\section*{Question}

\textbf{What limits the trapped-hole voltage shift of a biased buried oxide?}

I am modelling a silicon-on-insulator structure under ionising radiation. The silicon film is grounded, and the substrate, which acts as a gate through the buried SiO$_2$, is held at a positive voltage $V$. I represent the trapped holes by a single sheet at a distance $x$ from the film.

As the sheet charges up, it should cancel the field that brings holes to it, so I expect the threshold shift of the back channel to saturate even if empty traps remain. My guess is that this happens when the shift reaches $-V$, because the charge has then ``used up'' the bias. Is that right? If not, what are the limiting density and the limiting shift, and how do I decide whether the field collapses or the traps fill first?

\section*{Answer}

For an oxide of thickness $t_{ox}$, the supply of holes stops when the charge per unit area of the sheet reaches $\varepsilon V/x$, and the shift is then $-V(t_{ox}-x)/x$. This agrees with your guess when the sheet lies in the middle of the oxide, and is larger in magnitude when the sheet is closer to the film. The reason is that the supply is controlled by the field on the substrate side of the sheet, whereas the threshold is controlled by the field on the film side. Steps 1 to 3 derive the limit, Steps 4 and 5 find when it is approached, and Step 6 adds the loss of trapped holes by electron capture.

\subsection*{Premises and conventions}

SI units are used, and $q>0$ is the elementary charge.

\begin{enumerate}
\item \emph{Geometry.} The oxide is a planar slab of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and nothing varies along the layers. The coordinate $z$ runs from the film at $z=0$ to the substrate at $z=t_{ox}$. From here on, ``silicon'' means the film and ``gate'' means the substrate.

\item \emph{Bias.} During irradiation both electrodes are treated as ideal conductors, with contact potentials and band bending set to zero. The source holds the potential $\phi$ at $\phi(0)=0$ and $\phi(t_{ox})=V>0$. The electrodes absorb the carriers that reach them and inject none.

\item \emph{Trapped charge.} All traps lie in the plane $z=x$, with $0<x<t_{ox}$. There are $N_T$ traps per unit area, neutral when empty. Of these, $N$ per unit area hold a hole, so the sheet charge per unit area is $\sigma=qN$. Initially $N=0$. There is no other fixed charge and there are no interface traps.

\item \emph{Generation.} A dose increment $dD$ creates $g\,dD$ electron--hole pairs per unit volume, uniformly in the oxide. A fraction $Y$ of them escapes initial recombination. This yield is a continuous, strictly increasing function of the magnitude of the local field, and it vanishes at zero field.

\item \emph{Transport.} Free holes drift along the field and free electrons against it, without diffusion. We take the limit of low dose rate, in which the carriers in transit contribute no space charge and do not recombine with each other.

\item \emph{Capture.} A hole arriving at the sheet is trapped with probability $s_h(N_T-N)$, where $s_h$ is a capture cross section and $s_hN_T\le1$. Trapped holes are not released. Electrons cross the sheet without being captured, except in Step 6.
\end{enumerate}

The field is written as $E=d\phi/dz$, which is minus its $z$ component. Thus $E>0$ means that the field points from the gate towards the silicon and drives holes towards the silicon.

\subsection*{Step 1: The fields on the two sides of the sheet}

By premises 3 and 5, Poisson's equation in the oxide is
\begin{equation}
\frac{d^2\phi}{dz^2}=-\frac{\sigma}{\varepsilon}\,\delta(z-x).
\label{eq:poisson}
\end{equation}
The right side vanishes away from the sheet, so the field has one constant value $E_s$ on the silicon side, $0<z<x$, and another constant value $E_g$ on the gate side, $x<z<t_{ox}$. Integrating \eqref{eq:poisson} across the sheet gives
\begin{equation}
E_s-E_g=\frac{\sigma}{\varepsilon}.
\label{eq:jump}
\end{equation}
Integrating $d\phi/dz$ from one electrode to the other gives the applied voltage:
\begin{equation}
E_s\,x+E_g\,(t_{ox}-x)=V.
\label{eq:loop}
\end{equation}
Insert $E_s=E_g+\sigma/\varepsilon$ into \eqref{eq:loop}. This yields $E_g t_{ox}+\sigma x/\varepsilon=V$, and therefore
\begin{align}
E_g&=\frac{1}{t_{ox}}\left(V-\frac{\sigma x}{\varepsilon}\right),
\label{eq:Eg}\\
E_s&=\frac{1}{t_{ox}}\left(V+\frac{\sigma\,(t_{ox}-x)}{\varepsilon}\right).
\label{eq:Es}
\end{align}
Both fields start at $V/t_{ox}$. Trapping lowers the field on the gate side and raises it on the silicon side.

\subsection*{Step 2: The density at which the supply stops}

Equation \eqref{eq:Es} shows that $E_s>0$ for every $\sigma\ge0$. Holes generated between the silicon and the sheet therefore drift to the silicon without meeting a trap. The sheet is fed by the gate-side bulk alone, and holes from there move towards the sheet only while $E_g>0$. By \eqref{eq:Eg}, $E_g$ falls to zero at
\begin{equation}
\sigma_c=\frac{\varepsilon V}{x},\qquad
N_c=\frac{\sigma_c}{q}=\frac{\varepsilon V}{qx}.
\label{eq:sigmac}
\end{equation}
Here $\sigma_c$ is a charge per unit area and $N_c$ is the corresponding number of holes per unit area.

For $\sigma>\sigma_c$ we would have $E_g<0$ and $E_s>0$, so the field would point away from the sheet on both sides and no hole could drift to it. Since $N$ starts at zero, changes continuously and can grow only while $N<N_c$, it cannot exceed $N_c$. This bound uses the direction of drift and is independent of the form of $Y$ and the value of $s_h$.

At collapse the fields are
\begin{equation}
E_g=0,\qquad E_s=\frac{V}{x}.
\label{eq:collapse}
\end{equation}
The sheet is then at the potential of the gate, and the whole bias falls across the layer of thickness $x$. That layer is a capacitor with capacitance $\varepsilon/x$ per unit area, charged to the voltage $V$, which explains why $t_{ox}$ is absent from \eqref{eq:sigmac}.

The charges on the electrodes give a second reading of the same condition. By Gauss's law they are, per unit area,
\begin{equation}
\begin{aligned}
Q_g&=\varepsilon E_g=C_{ox}V-\frac{x}{t_{ox}}\,\sigma,\\
Q_s&=-\varepsilon E_s=-C_{ox}V-\frac{t_{ox}-x}{t_{ox}}\,\sigma,
\end{aligned}
\label{eq:charges}
\end{equation}
with $C_{ox}=\varepsilon/t_{ox}$, so that $Q_g+Q_s+\sigma=0$. A fraction $x/t_{ox}$ of the countercharge of the sheet sits on the gate, and the remainder sits on the silicon. The field collapses when the share on the gate cancels the charge $C_{ox}V$ placed there by the bias. This requires $\sigma=C_{ox}Vt_{ox}/x$, which is \eqref{eq:sigmac} again.

\subsection*{Step 3: The voltage shift}

To read out the shift, we stop the irradiation and vary the gate voltage at fixed $\sigma$ until the silicon surface reaches a chosen state, such as flat band or the threshold of the back channel. For this purpose the film is treated as a semiconductor, while the gate remains an ideal conductor. We take the chosen state to fix both the surface potential $\psi^*$ of the film and the field $E^*$ at the oxide side of its surface, with the same values before and after irradiation.

At the gate voltage $V_G^*$ that produces this state, the voltage across the oxide is $V_G^*-\psi^*$. Putting this in place of $V$ in \eqref{eq:Es}, with $E_s=E^*$, and solving for the gate voltage gives
\begin{equation}
V_G^*(\sigma)=\psi^*+E^*t_{ox}-\frac{\sigma\,(t_{ox}-x)}{\varepsilon}.
\end{equation}
The first two terms do not depend on $\sigma$. The shift due to oxide-trapped charge is consequently the same for every such state:
\begin{equation}
\Delta V_{ot}\equiv V_G^*(\sigma)-V_G^*(0)=-\frac{\sigma\,(t_{ox}-x)}{\varepsilon}.
\label{eq:shift}
\end{equation}
It is negative for trapped holes, and it is proportional to the distance of the sheet from the \emph{gate}. Substituting \eqref{eq:sigmac} gives the field-collapse limit
\begin{equation}
\boxed{\;\Delta V_c=-V\,\frac{t_{ox}-x}{x}\;}
\label{eq:limit}
\end{equation}
where $V$ is the bias applied during irradiation. The permittivity has cancelled, and the limit depends on the bias and on the single geometric ratio
\begin{equation}
r=\frac{t_{ox}-x}{x}.
\end{equation}

To see where your guess departs from this, use \eqref{eq:shift} to eliminate $\sigma$ from \eqref{eq:Eg} and \eqref{eq:Es}:
\begin{equation}
E_s=\frac{V-\Delta V_{ot}}{t_{ox}},\qquad
E_g=\frac{V+\Delta V_{ot}/r}{t_{ox}}.
\label{eq:fieldshift}
\end{equation}
On the silicon side, the trapped charge acts as an additional positive bias $|\Delta V_{ot}|$. On the gate side it opposes the bias, but with the strength $|\Delta V_{ot}|/r$. The bias is thus ``used up'' at $|\Delta V_{ot}|=rV$. This equals $V$ for $x=t_{ox}/2$ and exceeds $V$ for $x<t_{ox}/2$.

A shift larger than the bias does not require a potential larger than $V$ inside the oxide. For $\sigma\le\sigma_c$ both fields are non-negative, so during irradiation $\phi$ stays between $0$ and $V$. The shift is the change of gate voltage needed to undo the rise of $E_s$, and that change acts across the full thickness $t_{ox}$.

\subsection*{Step 4: Field collapse or trap filling}

The traps impose a second bound, $N\le N_T$. To see which bound is approached, count the holes. In a dose increment $dD$, the gate-side bulk releases $g(t_{ox}-x)Y(E_g)\,dD$ free holes per unit area. While $E_g>0$, all of them reach the sheet by premise 5. Multiplying by the capture probability gives
\begin{equation}
\frac{dN}{dD}=g\,(t_{ox}-x)\,Y(E_g)\,s_h\,(N_T-N).
\label{eq:rate}
\end{equation}
The right side is positive as long as $N$ is below both $N_c$ and $N_T$, and it vanishes when $N$ reaches the smaller of them. Hence $N(D)$ increases and is bounded, so it has a limit. That limit cannot lie below both bounds, since the rate would then stay above a positive constant and $N$ would grow without bound. It follows that $N$ tends to $\min(N_c,N_T)$, and by \eqref{eq:shift}
\begin{equation}
\lim_{D\to\infty}\Delta V_{ot}
=-(t_{ox}-x)\,\min\!\left(\frac{V}{x},\,\frac{qN_T}{\varepsilon}\right).
\label{eq:min}
\end{equation}
The field collapses with traps still empty when $N_c<N_T$, that is, when
\begin{equation}
V<V_T\equiv\frac{qN_Tx}{\varepsilon}.
\label{eq:cross}
\end{equation}
Below the crossover bias $V_T$, the saturated shift is proportional to $V$ and independent of the number of traps. Above it, the saturated shift is proportional to the number of traps and independent of $V$.

Equation \eqref{eq:min} also removes the apparent divergence of \eqref{eq:limit} as $x\to0$. At fixed bias, condition \eqref{eq:cross} fails for $x\le\varepsilon V/(qN_T)$. The traps then set the limit, and the magnitude of the shift remains below $qN_Tt_{ox}/\varepsilon$.

\subsection*{Step 5: The dose needed to approach the limit}

To integrate \eqref{eq:rate}, we assume the model yield
\begin{equation}
Y(E)=\frac{|E|}{|E|+E_0},
\label{eq:yield}
\end{equation}
where $E_0$ is the field at which half of the pairs escape. This function satisfies premise 4. Define
\begin{equation}
\begin{gathered}
u=\frac{N}{N_c}=\frac{\Delta V_{ot}}{\Delta V_c},\qquad
\rho=\frac{N_c}{N_T}=\frac{V}{V_T},\\
b=\frac{E_0t_{ox}}{V},\qquad
D_0=\frac{N_c}{g\,(t_{ox}-x)\,s_hN_T}.
\end{gathered}
\label{eq:scales}
\end{equation}
In these variables the fields \eqref{eq:Eg} and \eqref{eq:Es} read
\begin{equation}
E_g=\frac{V}{t_{ox}}(1-u),\qquad E_s=\frac{V}{t_{ox}}(1+ru).
\label{eq:fieldsu}
\end{equation}
Then $Y(E_g)=(1-u)/(1-u+b)$ and $N_T-N=N_T(1-\rho u)$, so the rate equation becomes
\begin{equation}
D_0\,\frac{du}{dD}=\frac{(1-u)(1-\rho u)}{1-u+b}.
\label{eq:ode}
\end{equation}
The factor $1-u$ describes the collapse of the field, and the factor $1-\rho u$ describes the filling of the traps. For $\rho\ne1$, the reciprocal of the right side has the partial fractions
\begin{equation}
\frac{1-u+b}{(1-u)(1-\rho u)}
=\frac{1}{1-\rho u}
+\frac{b}{1-\rho}\left(\frac{1}{1-u}-\frac{\rho}{1-\rho u}\right).
\end{equation}
Separating the variables and integrating from $u=0$ at $D=0$ gives
\begin{equation}
\frac{D}{D_0}=-\frac{\ln(1-\rho u)}{\rho}
+\frac{b}{1-\rho}\,\ln\frac{1-\rho u}{1-u},
\label{eq:dose}
\end{equation}
valid for $0\le u<\min(1,1/\rho)$. For $\rho=1$ the integrand is $1/(1-u)+b/(1-u)^2$, and the result is $D/D_0=-\ln(1-u)+bu/(1-u)$.

For $\rho<1$, the dose \eqref{eq:dose} diverges as $u\to1$, which is field collapse. For $\rho>1$ it diverges as $u\to1/\rho$, which is $N\to N_T$. Both cases agree with \eqref{eq:min}. With the yield \eqref{eq:yield}, $E_g$ therefore stays positive at every finite dose, as the counting in Step 4 requires.

In the case $\rho<1$, the divergent part of \eqref{eq:dose} is $-b\ln(1-u)/(1-\rho)$, and the other terms tend to constants. The remaining distance to the limit thus decays exponentially at large dose:
\begin{equation}
1-u\propto e^{-D/D_e},\qquad D_e=\frac{b\,D_0}{1-\rho}.
\label{eq:tail}
\end{equation}
The parameters $g$, $s_h$ and $E_0$ set the dose scale of the approach, but they do not enter the limit \eqref{eq:limit}.

\subsection*{Step 6: Electron capture lowers the saturated shift}

Electrons generated on the silicon side drift towards the gate, so they must cross the sheet. Those generated on the gate side move away from it while $E_g>0$. Now let an electron crossing the sheet neutralise a trapped hole with probability $s_eN$, where $0<s_eN_T\le1$. The number of electrons arriving per unit area is $gxY(E_s)\,dD$, so \eqref{eq:rate} is replaced by
\begin{equation}
\frac{dN}{dD}=g\left[(t_{ox}-x)\,Y(E_g)\,s_h(N_T-N)-x\,Y(E_s)\,s_eN\right].
\label{eq:rate2}
\end{equation}
On the interval from $N=0$ to $N=\min(N_c,N_T)$, the gain term decreases strictly from a positive value to zero, while the loss term increases strictly from zero. The two are therefore equal at a single point inside the interval. The rate is positive below that point and negative above it, so $N$ tends to it. With electron capture, $|\Delta V_c|$ remains an upper bound on the magnitude of the shift, and saturation occurs while $E_g$ is still positive.

Set \eqref{eq:rate2} to zero, divide by $gxs_hN_T$, and use \eqref{eq:yield} and \eqref{eq:fieldsu}. With $\kappa=s_e/s_h$, the saturated value $u_\infty$ obeys
\begin{equation}
r\,\frac{(1-u_\infty)(1-\rho u_\infty)}{1-u_\infty+b}
=\kappa\rho\,u_\infty\,\frac{1+ru_\infty}{1+ru_\infty+b}.
\label{eq:steady}
\end{equation}
For $\rho<1$ and $\kappa\to0$, the left side is $r(1-\rho)(1-u_\infty)/b$ to first order in $1-u_\infty$. The right side already contains the factor $\kappa$, so we may put $u_\infty=1$ in it. This gives
\begin{equation}
1-u_\infty=\frac{\kappa\rho\,b\,(1+r)}{r\,(1-\rho)(1+r+b)}+O(\kappa^2).
\label{eq:first}
\end{equation}
The saturated shift $u_\infty\Delta V_c$ therefore returns to \eqref{eq:limit} as electron capture is switched off.

\subsection*{Numerical illustration: a model buried oxide}

Take a buried oxide of thickness 200 nm, with the film grounded and the substrate at 2 V. The following are assumed parameters of the model, and the results belong to that model:
\begin{itemize}
\item relative permittivity $\varepsilon_r$ = 4;
\item distance of the sheet from the film $x$ = 20 nm;
\item trap density $N_T$ = 10¹³ cm$^{-2}$;
\item hole capture cross section $s_h$ = 4 × 10⁻¹⁴ cm$^2$;
\item pair generation per unit dose $g$ = 10¹⁵ cm$^{-3}$\,Gy$^{-1}$;
\item yield parameter $E_0$ = 5 × 10⁵ V/cm.
\end{itemize}

The crossover bias \eqref{eq:cross} is $V_T$ = 9.05 V. The applied bias is lower, so the field collapses before the traps fill. From \eqref{eq:sigmac}, the limiting density is $N_c$ = 2.21 × 10¹² cm$^{-2}$, at which a fraction $\rho$ = 0.221 of the traps is occupied. The geometric ratio is $r$ = 9.0, and \eqref{eq:limit} gives
\begin{center}
$\Delta V_c$ = −18 V.
\end{center}
Filling every trap would instead give −81.4 V. As the sheet charges, the field on the gate side falls from 1.00 × 10⁵ V/cm towards zero, and the field on the silicon side rises from the same value towards $V/x$ = 1.00 × 10⁶ V/cm.

The scales in \eqref{eq:scales} are $b$ = 5.0 and $D_0$ = 307 Gy. Equations \eqref{eq:shift}, \eqref{eq:fieldsu} and \eqref{eq:dose} then give three stages of the approach:
\begin{center}
\begin{tabular}{cccc}
\hline
$u$ & $\Delta V_{ot}$ (V) & $E_g$ (V/cm) & $D$ (Gy)\\
\hline
0.5 & −9 & 50000 & 1300\\
0.9 & −16.2 & 10000 & 4410\\
0.99 & −17.8 & 1000 & 8930\\
\hline
\end{tabular}
\end{center}
At large dose, by \eqref{eq:tail}, the remaining distance to the limit shrinks by a factor $e$ for each additional $D_e$ = 1970 Gy.

If electron capture is included with an assumed cross section $s_e$ = 8 × 10⁻¹⁴ cm$^2$, then $\kappa$ = 2.0, and the root of \eqref{eq:steady} is $u_\infty$ = 0.836. The shift then saturates at −15.0 V, with a field of 1.64 × 10⁴ V/cm left on the gate side. Its magnitude lies below the field-collapse limit and is 7.52 times the applied bias.

The magnitude of the saturated shift without electron capture crosses the applied bias only at $x=t_{ox}/2$, as the plot of \eqref{eq:min} against the position of the sheet shows for $V$ = 2 V, $t_{ox}$ = 200 nm and the other parameters as above. Closer to the film it rises along the field-collapse limit $V(t_{ox}-x)/x$, until at $x$ = 4.4 nm the traps begin to fill first and the curve levels off. With electron capture at $\kappa$ = 2.0, the shift from \eqref{eq:steady} is smaller in magnitude at every position, and the corner is rounded.

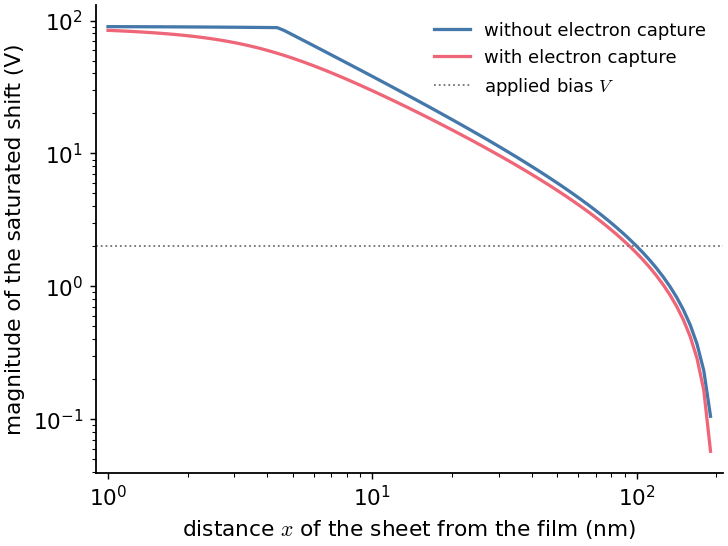

